# Averaging as dropping a perpendicular

The elastic constants of a crystal form a tensor, which we can picture as a point in a space of many dimensions. Averaging it over the six rotations of a hexagonal crystal about $z$ moves the point to the nearest tensor with that symmetry. Geometrically, this drops a perpendicular, and the average is its foot.

To see the perpendicular at work, take a hexagonal tensor with chosen constants, tilt the crystal, and average about the old axis $z$. Tilting changes neither the tensor's length nor its isotropic part. The remaining, anisotropic part therefore moves on a sphere, whose radius we call $r$. For this tensor the foot stays very nearly on the line from the sphere's centre to the starting point. If the anisotropic part has swung through an angle $\varphi$, then

$$\text{height}=r\sin\varphi,\qquad \text{shift of the foot}=r(1-\cos\varphi).$$

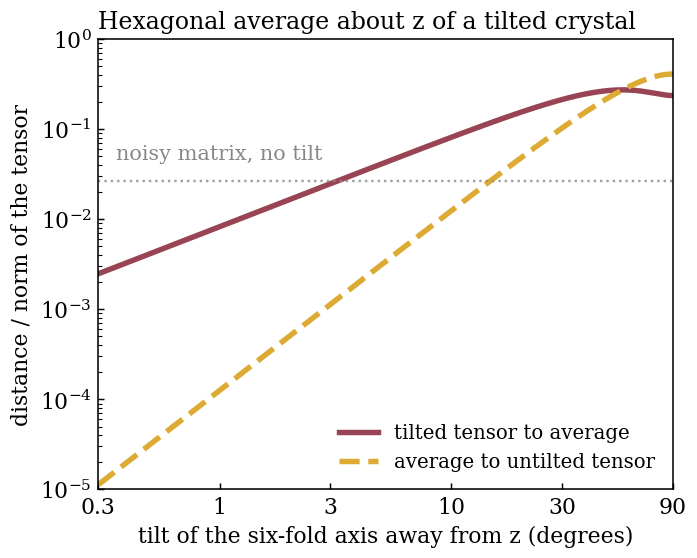

The solid curve is the height and the dashed curve is the shift. For small tilts $\varphi$ is proportional to the tilt, so the height grows linearly and the shift quadratically. Follow both curves from 1° to 10°: one climbs about one decade, the other about two. Now find where the solid curve meets the dotted line, the height produced by noise alone in an untilted matrix. Directly below, the dashed curve is about twenty times lower. A misalignment as conspicuous as this noise hardly harms the averaged constants.

The height is greatest at $\varphi=90^\circ$, where the foot has reached the centre and the shift also equals $r$. This is why the curves cross at the top of the solid one, and the level of that crossing gives $r$.

At the right edge the dashed curve has risen to $1.5\,r$, so the foot lies $0.5\,r$ beyond the centre. Pythagoras then requires a height of

$$\sqrt{1-0.5^2}\;r\approx0.87\,r.$$

Compare this with the end of the solid curve: it comes down because the point is now descending the far side of the sphere.